# Complex loop across a nearly-free-electron gap

## Setting and result

**Model.** A metal line has a body-centred cubic lattice with cube edge $a$. Electrons of free mass $m$ move along a face diagonal of the cube with zero transverse wave vector. The shortest reciprocal vector in this direction has length $G=2\pi\sqrt2/a$, and the zone boundary, point N, is at $k=G/2$. The plane spacing is $d=2\pi/G=a/\sqrt2$.

**Potential.** Only the harmonics $\pm G$ are kept, and energies are counted from the mean potential. The coordinate $x$ runs along this diagonal. Its origin is placed so that the Fourier coefficient is real and positive, $V\equiv|V_G|>0$:

$$U(x)=2|V_G|\cos Gx .$$

**Abbreviations.**

$$\beta=\frac{\hbar^2}{2m},\qquad E_0=\frac{\beta G^2}{4}=\frac{\hbar^2G^2}{8m}.$$

**Complex wave vector.** On the line $k=G/2+i\kappa$ with real $\kappa$, a Bloch function carries the factor $e^{-\kappa x}$. For $\kappa>0$ it decays towards $+x$.

**Result.** With one standing wave retained,

$$E_\pm(\kappa)=E_0-\beta\kappa^2\pm\sqrt{V^2-4E_0\beta\kappa^2}. \tag{1}$$

The two branches start at the gap edges $E_0\pm V$ and meet at

$$\kappa_{\max}=\frac{V}{\beta G}=\frac{2m|V_G|}{\hbar^2G},\qquad E_*=E_0-\beta\kappa_{\max}^2=E_0-\frac{V^2}{4E_0}. \tag{2}$$

The wave function is

$$\psi\propto e^{-\kappa x}\cos\!\left(\tfrac12Gx+\delta\right),\qquad \sin2\delta=\frac{\kappa}{\kappa_{\max}}. \tag{3}$$

Moving the origin by $d/2$ turns $V$ into $-V$ and $2\delta$ into $2\delta+\pi$. The form valid for both origins is therefore $|\sin2\delta|=|\kappa|/\kappa_{\max}$.

## Route A: secular determinant at complex $k$

**Step 1: two waves.** Write

$$\psi=c_0e^{ikx}+c_1e^{i(k-G)x},\qquad k=\tfrac12G+i\kappa,\quad k-G=-\tfrac12G+i\kappa .$$

The kinetic energy is continued as $\beta k^2$, not $\beta|k|^2$, because $-\beta\,d^2/dx^2$ acting on $e^{ikx}$ gives $\beta k^2$. Hence

$$\beta k^2=\varepsilon+i\gamma,\qquad \beta(k-G)^2=\varepsilon-i\gamma,$$

$$\varepsilon=E_0-\beta\kappa^2,\qquad \gamma=\beta G\kappa .$$

**Step 2: equations for the amplitudes.** Projecting the Schrödinger equation on the two waves gives

$$\begin{pmatrix}\varepsilon+i\gamma-E & V\\ V&\varepsilon-i\gamma-E\end{pmatrix}\begin{pmatrix}c_0\\c_1\end{pmatrix}=0 .$$

The matrix is not Hermitian when $\kappa\neq0$, so real energies are not guaranteed.

**Step 3: determinant.** Setting it to zero,

$$(\varepsilon-E)^2+\gamma^2-V^2=0\quad\Rightarrow\quad E=\varepsilon\pm\sqrt{V^2-\gamma^2}.$$

Since $\gamma^2=\beta^2G^2\kappa^2=4E_0\beta\kappa^2$, this is (1).

**Step 4: meeting point.** The root vanishes at $\gamma=V$, that is, at $\kappa=V/(\beta G)$. For $|\kappa|>\kappa_{\max}$ the energies form a complex-conjugate pair. At the meeting point $E=\varepsilon$, and

$$\beta\kappa_{\max}^2=\frac{V^2}{\beta G^2}=\frac{V^2}{4E_0},$$

which is (2).

**Step 5: phase.** The first row gives

$$\frac{c_1}{c_0}=\frac{E-\varepsilon-i\gamma}{V}.$$

On the loop $(E-\varepsilon)^2+\gamma^2=V^2$, so this ratio has modulus one. Call it $e^{-2i\delta}$. Then

$$\cos2\delta=\frac{E-\varepsilon}{V},\qquad \sin2\delta=\frac{\gamma}{V}=\frac{\kappa}{\kappa_{\max}},$$

and

$$\psi=c_0e^{-\kappa x}\left(e^{iGx/2}+e^{-2i\delta}e^{-iGx/2}\right)=2c_0e^{-i\delta}e^{-\kappa x}\cos\!\left(\tfrac12Gx+\delta\right).$$

This is (3).

**Step 6: nature of the meeting point.** At $\kappa=\kappa_{\max}$ the matrix minus $E_*$ is

$$N=V\begin{pmatrix}i&1\\1&-i\end{pmatrix},\qquad N^2=0,\quad N\neq0 .$$

It has a single independent null vector. The two wave functions coalesce there, together with their energies. The splitting

$$E_+-E_-=2\beta G\sqrt{\kappa_{\max}^2-\kappa^2}$$

shows that the point is a square-root branch point of $E(\kappa)$.

## Route B: two balances for a real standing wave

No secular matrix and no complex amplitudes are used here.

**Step 1: equation for the periodic part.** Put $\psi=e^{-\kappa x}u(x)$. The factor $e^{iGd/2}=-1$ makes $u$ antiperiodic, $u(x+d)=-u(x)$. The Schrödinger equation becomes

$$-\beta\left(u''-2\kappa u'+\kappa^2u\right)+Uu=Eu. \tag{4}$$

For real $E$ and $\kappa$ its coefficients are real. The real and imaginary parts of a solution each solve it, so $u$ can be taken real.

**Step 2: energy balance.** Let $\langle\cdot\rangle$ be the average over one spacing $d$. Products of two antiperiodic functions are periodic, so the average of their derivative is zero. Thus $\langle uu'\rangle=0$ and $\langle uu''\rangle=-\langle u'^2\rangle$. Multiply (4) by $u$ and average:

$$\beta\langle u'^2\rangle-\beta\kappa^2\langle u^2\rangle+\langle Uu^2\rangle=E\langle u^2\rangle. \tag{5}$$

**Step 3: force balance.** Multiply (4) by $u'$ and average. Here $\langle u'u''\rangle=0$ and again $\langle uu'\rangle=0$, so

$$2\beta\kappa\langle u'^2\rangle=-\langle Uuu'\rangle=\tfrac12\langle U'u^2\rangle. \tag{6}$$

The decay constant is thus fixed by the mean potential gradient weighted with $u^2$. If $u^2$ is symmetric about a potential extremum of the cosine, the right side vanishes and $\kappa=0$. Decay requires a standing wave displaced from these positions.

**Step 4: one standing wave.** Take the lowest antiperiodic harmonic with a free phase, $u=\cos(\frac12Gx+\delta)$, and require it to obey both balances. The averages are

$$\langle u^2\rangle=\tfrac12,\qquad \langle u'^2\rangle=\tfrac18G^2,$$

$$\langle Uu^2\rangle=\frac{V}{2}\cos2\delta,\qquad \langle Uuu'\rangle=-\tfrac14VG\sin2\delta .$$

**Step 5: insert.** Equations (5) and (6) give

$$E=E_0-\beta\kappa^2+V\cos2\delta,\qquad \kappa=\frac{V}{\beta G}\sin2\delta. \tag{7}$$

The second relation is the phase law (3). It bounds $|\kappa|$ by $V/(\beta G)$, reached at $\sin2\delta=\pm1$. There $\cos2\delta=0$ and $E=E_0-\beta\kappa_{\max}^2$, which is (2).

**Step 6: eliminate the phase.** From (7),

$$V\cos2\delta=\pm\sqrt{V^2-\beta^2G^2\kappa^2}=\pm\sqrt{V^2-4E_0\beta\kappa^2},$$

and (1) follows.

**Why it is a loop.** In (7), let $2\delta$ run from $0$ to $2\pi$. The point $(\kappa,E)$ starts at the upper edge, passes $+\kappa_{\max}$, reaches the lower edge at $2\delta=\pi$, and returns through $-\kappa_{\max}$. The curve closes. At the upper edge the wave is a cosine, with its density maxima on the potential maxima. At the lower edge it is a sine, with its density maxima on the potential minima.

## Consequences of the loop formula

**Decay constant at given energy.** Squaring (1) gives a quadratic equation for $\beta\kappa^2$:

$$(\beta\kappa^2)^2+2(E+E_0)\beta\kappa^2+(E-E_0)^2-V^2=0 .$$

Inside the gap the constant term is negative, so there is one positive root:

$$\beta\kappa^2=\sqrt{4EE_0+V^2}-(E+E_0). \tag{8}$$

Each gap energy therefore has one pair $\pm\kappa$ on this line. Differentiating (8), the maximum is at $4EE_0+V^2=4E_0^2$, which reproduces $E_*$. The strongest decay is below midgap, and at midgap itself

$$\beta\kappa^2(E_0)=\sqrt{4E_0^2+V^2}-2E_0 .$$

**Connection to the real bands.** Put $k=G/2+p$ with real $p$. Then $\kappa^2=-p^2$, and (1) becomes

$$E_\pm=E_0+\beta p^2\pm\sqrt{V^2+4E_0\beta p^2}.$$

The loop and the two bands are parts of one analytic function. Near the edges, to first order in $\kappa^2$,

$$E_\pm\simeq E_0\pm V-\beta\kappa^2\left(1\pm\frac{2E_0}{V}\right).$$

For $V<2E_0$ the loop enters the gap from both edges: the upper branch falls and the lower branch rises with $|\kappa|$.

**Decay per plane.** From (2) and $d=2\pi/G$,

$$\kappa_{\max}d=\frac{\pi V}{2E_0}.$$

The largest logarithmic decay per plane is set by the ratio $V/E_0$ alone.

## Numbers for the model line

The cube edge is assumed to be 0.33 nm and the Fourier coefficient $V$ is assumed to be 0.5 eV. All values below belong to this model.

- Reciprocal vector: $G$ = 26.9 nm⁻¹.
- Midgap energy: $E_0$ = 6.91 eV, so $V<2E_0$ holds.
- Gap width: $E_+(0)-E_-(0)$ = 1.00 eV.
- Largest decay constant: $\kappa_{\max}$ = 0.487 nm⁻¹.
- Shortest amplitude decay length: $1/\kappa_{\max}$ = 2.05 nm, or 8.79 plane spacings.
- Depth of the meeting point below midgap: 9.05 meV.

Equation (7) gives points on the half of the loop with $\kappa\ge0$:

| $2\delta$ | $\kappa$ (nm⁻¹) | $E-E_0$ (meV) |
|---|---|---|
| $0$ | $0$ | 500 |
| $\pi/4$ | 0.345 | 349 |
| $\pi/2$ | 0.487 | −9.05 |
| $3\pi/4$ | 0.345 | −358 |
| $\pi$ | $0$ | −500 |

The rows $\pi/4$ and $3\pi/4$ have the same $\kappa$. Their energies are not symmetric about $E_0$, because both contain the term $-\beta\kappa^2$.

How does the decay vary across the gap, and how does it join the real bands? The plot shows $\kappa^2$ from (8) against $E-E_0$, with $a$ = 0.33 nm and $V$ = 0.5 eV held fixed. It is positive inside the gap, with its maximum close to midgap, and passes smoothly through zero at both edges to the negative values $-p^2$ of the bands.

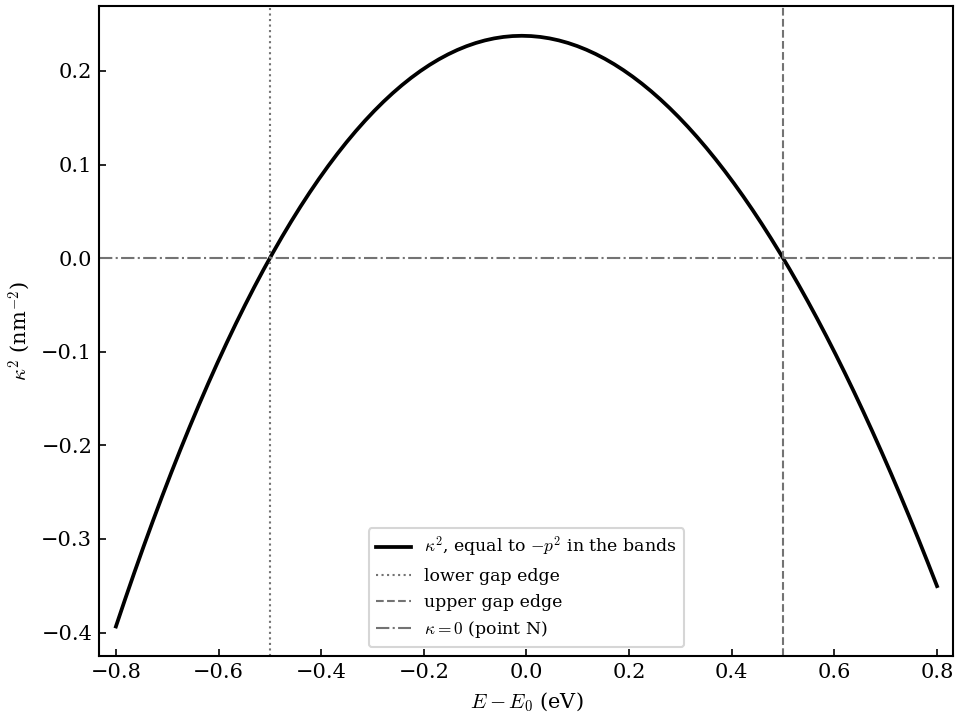

At midgap, (8) gives a decay constant below $\kappa_{\max}$ by the relative amount 1.64 × 10⁻⁴. At the energy $E_*$, the amplitude at equivalent points falls over 10 plane spacings by the factor 0.321.

## What each route assumes

**Route A.**

- The amplitudes of all plane waves except $k$ and $k-G$ are set to zero.
- The kinetic energy is continued analytically in $k$.
- Neither $E$ nor $\kappa$ has to be real in the determinant. The route therefore also covers the complex energies beyond $\kappa_{\max}$.

**Route B.**

- $E$ and $\kappa$ are real, so that $u$ can be taken real. The region beyond $\kappa_{\max}$ is outside this route.
- The balances (5) and (6) hold for any smooth real potential of period $d$ and need no truncation.
- The truncation enters at Step 4, where $u$ is replaced by a single harmonic that has to satisfy the two balances.

**Both routes.** They share a local potential with harmonics $\pm G$, free mass, zero transverse wave vector and one standing wave. Their agreement checks the algebra, not the truncation.

**What the truncation leaves out.** Inserting (3) and (7) into the Schrödinger equation leaves the residual

$$\left(-\beta\frac{d^2}{dx^2}+U-E\right)e^{-\kappa x}\cos\!\left(\tfrac12Gx+\delta\right)=Ve^{-\kappa x}\cos\!\left(\tfrac32Gx+\delta\right).$$

It contains the third harmonic alone, which belongs to the omitted waves $k+G$ and $k-2G$.

**Their effect to order $V^2$.** Eliminating the amplitude of $k+G$ adds $V^2/[E-\beta(k+G)^2]$ to the first diagonal element. On the loop $E-E_0$ and $\beta G\kappa$ are of order $V$, so the denominator is $E_0-9E_0=-8E_0$ to leading order. The wave $k-2G$ does the same for the second element. Both diagonal elements therefore shift by

$$-\frac{V^2}{8E_0},$$

which is −4.53 meV in the model line. Midgap and the meeting energy move together by this amount. The meeting point thus stays $V^2/(4E_0)=\beta\kappa_{\max}^2$ below midgap to order $V^2$, with midgap taken as the mean of the shifted edges.